# Ballistic-to-diffusive crossover of wire resistance

A metal wire between two reservoirs has a resistance even when no electron is scattered inside it. Scattering adds a part that grows with length. For $M$ modes and incoherent scattering the sum is

$$R=\frac{h}{2e^2M}\left(1+\frac{L}{\lambda}\right),\qquad \lambda=\frac{4}{3}\,l ,$$

where $L$ is the wire length and $l$ is the bulk mean free path of a three-dimensional free-electron metal. This page derives both statements and applies them to a short metal line.

## Conventions and premises

The charge $e$ is positive, and $I$ and $V$ are magnitudes. Electrons flow from reservoir 1 to reservoir 2, whose electrochemical potentials obey $\mu_1-\mu_2=eV$. The number $M$ counts orbital modes at the Fermi energy that travel in one direction. Spin is not included in $M$; it enters as a separate factor 2.

1. **Wire.** The wire is uniform, with a rectangular cross-section of area $A$ and hard, specular walls. Its electrons are free, with mass $m$, density $n$ and Fermi wave number $k_F$. The cross-section is many Fermi wavelengths wide.
2. **Reservoirs.** Each reservoir absorbs every electron that reaches it. It fills all modes that leave it according to its own Fermi function.
3. **Small bias and low temperature.** The voltage is small and $k_BT\ll E_F$. The mode number and the transmission are therefore taken at the Fermi energy.
4. **Incoherent scattering.** Phases average out between scattering events, so probabilities are combined and not amplitudes. Energy changes in scattering are neglected. The scatterers are spread evenly along the wire.
5. **Memory of direction alone.** The probability that an electron passes a section depends on the section's length, and not on how the electron came to enter it. This probability is a mean over the modes.
6. **Bulk limit.** In a long wire, the resistance added per unit length is $1/(\sigma A)$, with $\sigma$ the Drude conductivity of the bulk metal.

Premises 2 to 5 give the dependence on $L$. Premises 1 and 6 then fix $\lambda$.

## Step 1: current carried by the modes

Take one mode with energy $E=E_m+\hbar^2k^2/(2m)$. Per unit length and per spin it has $dk/(2\pi)$ states in the interval $dk$. They move with velocity $v=\hbar^{-1}\,dE/dk$. The flow of electrons through a filled interval is

$$v\,\frac{dk}{2\pi}=\frac{1}{\hbar}\frac{dE}{dk}\frac{dk}{2\pi}=\frac{dE}{h}.$$

The velocity has cancelled against the density of states, so every mode carries the same flow per unit energy. With two spins this flow is $2\,dE/h$.

Let $T$ be the transmission probability of the wire, averaged over the $M$ incoming modes. Reservoir 1 sends the flow $(2/h)MT f_1\,dE$ to reservoir 2. In the other direction the flow is $(2/h)MT' f_2\,dE$. For $f_1=f_2$ the system is in equilibrium and the net flow vanishes, which requires $T'=T$. Hence

$$I=\frac{2e}{h}MT\int (f_1-f_2)\,dE=\frac{2e}{h}MT(\mu_1-\mu_2).$$

The integral equals $\mu_1-\mu_2$ because the two Fermi functions have the same shape and are shifted by that amount. Inserting $\mu_1-\mu_2=eV$ gives the Landauer resistance

$$R=\frac{V}{I}=\frac{h}{2e^2M}\,\frac{1}{T}. \tag{1}$$

For $T=1$ it reduces to the ballistic resistance $R_b=h/(2e^2M)$.

## Step 2: two sections in series

Cut the wire into two sections with transmission probabilities $T_1$ and $T_2$. The reflection probabilities are $1-T_1$ and $1-T_2$, since no electron is lost. By the equilibrium argument of Step 1, each section transmits equally from both sides, and so it also reflects equally from both sides.

An electron can cross both sections directly, with probability $T_1T_2$. It can also be reflected by section 2, then by section 1, and then cross section 2. Each such round trip contributes a factor $(1-T_1)(1-T_2)$. By premises 4 and 5 the probabilities of all these paths add:

$$T_{12}=T_1T_2\sum_{j=0}^{\infty}\big[(1-T_1)(1-T_2)\big]^j=\frac{T_1T_2}{1-(1-T_1)(1-T_2)}.$$

The denominator is $T_1+T_2-T_1T_2$. Taking the reciprocal gives

$$\frac{1}{T_{12}}=\frac{1}{T_1}+\frac{1}{T_2}-1 .$$

Subtract 1 from both sides:

$$\frac{1-T_{12}}{T_{12}}=\frac{1-T_1}{T_1}+\frac{1-T_2}{T_2}. \tag{2}$$

The ratio of reflection to transmission is thus additive for sections in series.

## Step 3: dependence on length

Define $g(L)=(1-T(L))/T(L)$. In an evenly disordered wire, $T$ depends on the length of a section and not on its position. Equation (2) then reads

$$g(L_1+L_2)=g(L_1)+g(L_2).$$

Since $T$ lies between 0 and 1, $g$ is not negative. An additive function that is not negative cannot decrease with $L$, and an additive monotonic function is linear. Its slope defines a length $\lambda$:

$$g(L)=\frac{L}{\lambda},\qquad T(L)=\frac{\lambda}{\lambda+L}. \tag{3}$$

For a thin slice of thickness $dx$, equation (3) gives the reflection probability $1-T=dx/\lambda$ to first order. So $1/\lambda$ is the probability of reflection per unit length in this model. Inserting (3) into (1) yields

$$R=\frac{h}{2e^2M}\left(1+\frac{L}{\lambda}\right). \tag{4}$$

## Step 4: number of modes

A hard-walled cross-section with sides $W$ and $H$ has transverse wave numbers $\pi a/W$ and $\pi b/H$, where $a$ and $b$ are positive integers. A mode propagates at the Fermi energy if

$$\left(\frac{\pi a}{W}\right)^2+\left(\frac{\pi b}{H}\right)^2<k_F^2 .$$

The allowed points fill a quarter of a disc of radius $k_F$. Each point occupies the area $\pi^2/(WH)=\pi^2/A$. For a cross-section many Fermi wavelengths wide, the number of points is replaced by the ratio of areas:

$$M=\frac{\pi k_F^2/4}{\pi^2/A}=\frac{k_F^2A}{4\pi}. \tag{5}$$

## Step 5: matching to the Drude conductivity

The filled Fermi sphere, with two spins per wave vector, has the density

$$n=2\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{k_F^3}{3\pi^2}.$$

With relaxation time $\tau$, Fermi velocity $v_F=\hbar k_F/m$ and mean free path $l=v_F\tau$, the Drude conductivity becomes

$$\sigma=\frac{ne^2\tau}{m}=\frac{ne^2l}{\hbar k_F}=\frac{e^2k_F^2\,l}{3\pi^2\hbar}. \tag{6}$$

The mass has dropped out. From (4), the resistance added per unit length is $h/(2e^2M\lambda)$. Premise 6 sets it equal to $1/(\sigma A)$, so

$$\lambda=\frac{h\,\sigma A}{2e^2M}.$$

Insert $h=2\pi\hbar$ together with (5) and (6):

$$\lambda=\frac{2\pi\hbar A}{2e^2}\cdot\frac{4\pi}{k_F^2A}\cdot\frac{e^2k_F^2\,l}{3\pi^2\hbar}=\frac{8\pi^2}{6\pi^2}\,l=\frac{4}{3}\,l. \tag{7}$$

The area, the Fermi wave number and the charge cancel. With (7), equation (4) takes the forms

$$R=\frac{h}{2e^2M}\left(1+\frac{3L}{4l}\right)=\frac{h}{2e^2M}+\frac{L}{\sigma A}=\frac{L+\tfrac43 l}{\sigma A}. \tag{8}$$

The second form is a series connection of the ballistic resistance and the Drude resistance. The third says that the wire behaves like a Drude conductor lengthened by $4l/3$. The two contributions are equal at $L=\lambda$, where $R=2R_b$. This length marks the crossover.

## Why the factor is 4/3: a second derivation

The factor can also be obtained from the angles at which electrons travel. For this section, assume that scattering is isotropic. Let $\theta$ be the angle between the velocity and the wire axis, and let $\mu(x,\theta)$ be the level up to which electrons of that direction are filled.

In free flight an electron keeps its total energy. Scattering replaces its direction by a random one. In linear response the level therefore obeys the Boltzmann equation

$$v_F\cos\theta\,\frac{\partial\mu(x,\theta)}{\partial x}=\frac{\bar\mu(x)-\mu(x,\theta)}{\tau},$$

where $\bar\mu$ is the mean over all directions in space. Deep inside a long wire, $\bar\mu$ falls with a constant slope, $d\bar\mu/dx=-s$. The solution is

$$\mu(x,\theta)=\bar\mu(x)+s\,l\cos\theta .$$

To check it, note that the left side becomes $-v_Fs\cos\theta$. The right side is $-s\,l\cos\theta/\tau$, which is the same since $l=v_F\tau$. The mean of $\cos\theta$ over all directions is zero, so the mean of the solution is $\bar\mu$, as required.

Now sum over modes. They are spread evenly over the transverse wave-vector plane, and $k_\perp=k_F\sin\theta$. The fraction of modes between $\theta$ and $\theta+d\theta$ is therefore

$$\frac{2k_\perp\,dk_\perp}{k_F^2}=2\sin\theta\cos\theta\,d\theta,\qquad 0<\theta<\frac{\pi}{2}.$$

Denote the mean with this weight by $\langle\cdot\rangle$. The levels of a forward mode and its reversed partner differ by $2s\,l\cos\theta$. Each mode carries the flow $2/h$ per unit energy, so

$$I=\frac{2e}{h}M\,\langle 2s\,l\cos\theta\rangle=\frac{2e}{h}M\,s\,l\int_0^{\pi/2}4\sin\theta\cos^2\theta\,d\theta=\frac{2e}{h}M\,\frac{4l}{3}\,s .$$

Equation (4) gives a voltage drop per length of $s/e=I\,h/(2e^2M\lambda)$, which is $I=(2e/h)M\lambda s$. Comparison again yields $\lambda=4l/3$. The factor is the product of 2, from the difference between forward and backward levels, and $\langle\cos\theta\rangle=2/3$.

## What the single length λ assumes

It is tempting to compute $\lambda$ from the reflection of electrons that have just left a reservoir. This gives a different number, and the reason shows what premise 5 does.

An electron at angle $\theta$ travels $dx/\cos\theta$ while it advances by $dx$. It is scattered with probability $dx/(l\cos\theta)$. Isotropic scattering sends half of the scattered electrons backward, so the reflection probability per unit length is $1/(2l\cos\theta)$.

**Evenly filled modes.** A reservoir fills all forward modes to the same level. The mean reflection per unit length is then

$$\left\langle\frac{1}{2l\cos\theta}\right\rangle=\int_0^{\pi/2}\frac{2\sin\theta\cos\theta}{2l\cos\theta}\,d\theta=\frac{1}{l}.$$

**Modes in the diffusive interior.** Here the level difference is $2s\,l\cos\theta$. The net backward transfer per unit length, divided by the net flow, is

$$\frac{\left\langle \dfrac{2s\,l\cos\theta}{2l\cos\theta}\right\rangle}{\langle 2s\,l\cos\theta\rangle}=\frac{s}{4s\,l/3}=\frac{3}{4l}=\frac{1}{\lambda}.$$

In the interior, the excess of forward electrons is concentrated at small angles. These electrons advance farther between collisions, and their reflection per unit length is lower.

For isotropic scattering, the reflection rate thus depends on how the modes are filled. Premise 5 replaces it by one value at all positions, and the match to Drude selects the diffusive value. With this choice, (4) has the ballistic limit $R\to R_b$ for $L\to0$ and the Drude limit $R/L\to1/(\sigma A)$ for $L\to\infty$. For lengths in between, (4) is an interpolation that rests on premise 5.

## Where the voltage drops

The resistance $R_b$ remains when the wire contains no scatterers. Its place can be found from the levels of the forward and backward electrons, averaged over modes. Write $\Delta=\mu_1-\mu_2$.

At the entrance, forward electrons come from reservoir 1 and have the level $\mu_1$. By (1), the net flow corresponds to a level difference $T\Delta$ between forward and backward electrons. The backward level at the entrance is therefore $\mu_1-T\Delta$, and the mean of the two is $\mu_1-T\Delta/2$. The mean level thus drops by $T\Delta/2$ between reservoir 1 and the wire.

At the exit, backward electrons have the level $\mu_2$ and forward electrons have $\mu_2+T\Delta$. The mean is $\mu_2+T\Delta/2$, which gives a second drop of $T\Delta/2$. The remaining drop $(1-T)\Delta$ lies inside the wire.

Divide each drop by $eI$, with $I=(2e/h)MT\Delta$:

$$R_{\text{end}}=\frac{h}{4e^2M}\ \text{ at each end},\qquad R_{\text{inside}}=\frac{h}{2e^2M}\,\frac{1-T}{T}=\frac{h}{2e^2M}\,\frac{L}{\lambda}=\frac{L}{\sigma A}.$$

The two end contributions add up to $R_b$. Scattering produces the inside part, which is the Drude resistance.

## Numerical illustration: a metal line at low temperature

Consider a model free-electron metal line in the role of an aluminium wire, 200 nm long and at 77 K. Its square cross-section has an assumed side of 20 nm. The assumed electron density is 1.8 × 10²³ cm$^{-3}$, and the assumed bulk mean free path at this temperature is 100 nm. The results belong to this model and are not measured properties of aluminium.

**Fermi surface.** The density gives $k_F=(3\pi^2n)^{1/3}=$ 17.5 nm$^{-1}$ and $E_F=\hbar^2k_F^2/(2m)=$ 11.6 eV. By (5), $M$ is proportional to $k_F^2$ and hence to energy. Over an energy $k_BT$ it changes by the fraction $k_BT/E_F=$ 5.7 × 10⁻⁴, which supports premise 3 for the mode number.

**Modes.** Equation (5) gives $M=$ 9710. A direct count of the integer pairs in Step 4 gives 9604. The area formula exceeds the count by 1.1 percent.

**Resistance.** The remaining values follow from (6), (7) and (8):

| Quantity | Formula | Value |
|---|---|---|
| Crossover length | $\lambda=4l/3$ | 133 nm |
| Transmission | $T=\lambda/(\lambda+L)$ | 0.400 |
| Ballistic part | $R_b=h/(2e^2M)$ | 1.33 Ω |
| Drude part | $L/(\sigma A)$ | 1.99 Ω |
| Total | $R=R_b(1+L/\lambda)$ | 3.32 Ω |

The line is longer than $\lambda$, so the Drude part is the larger one. The ballistic part still supplies 40 percent of the total. For this model line, the resistance between the reservoirs is **3.32 Ω**.

The total resistance follows its ballistic part in short wires and its Drude part in long ones. The plot shows all three against the length $L$, with the side fixed at 20 nm, the electron density at 1.8 × 10²³ cm$^{-3}$ and the mean free path at 100 nm. The two parts cross at $L=\lambda=$ 133 nm, where the total is $2R_b$.

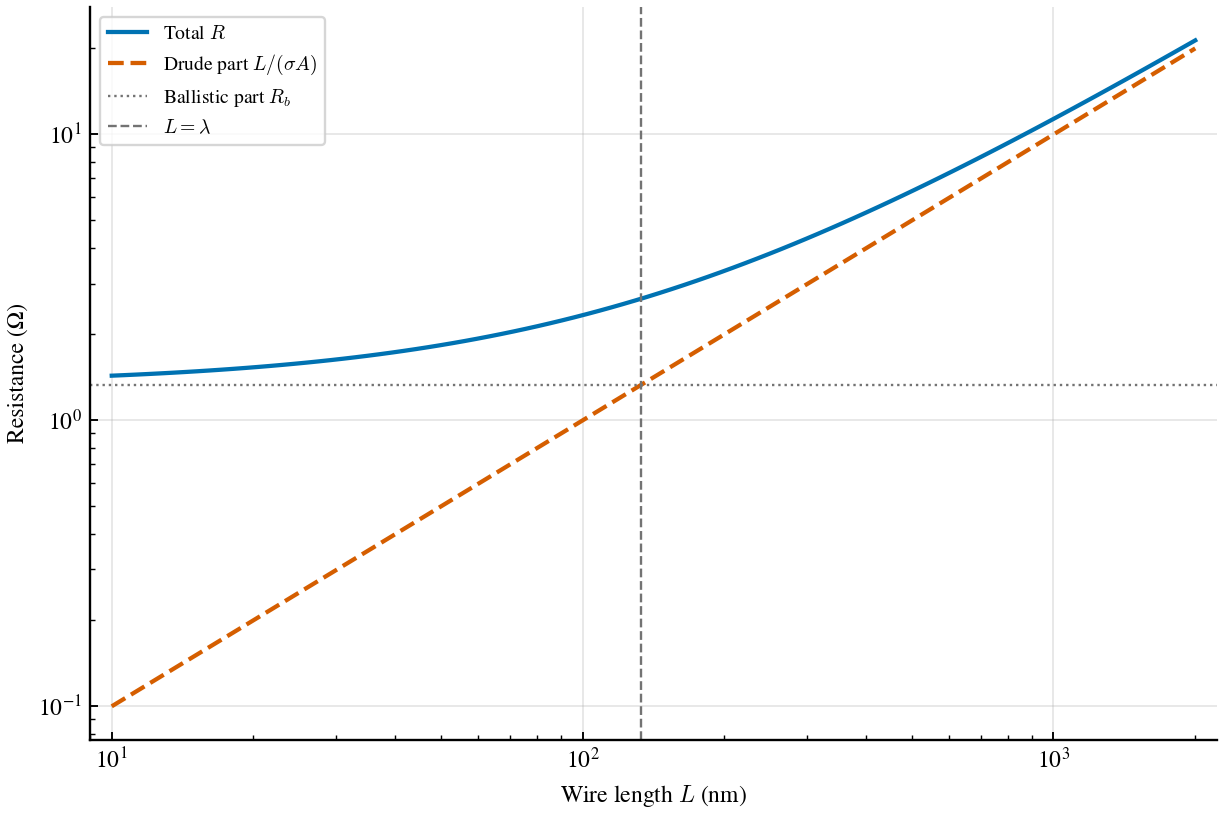

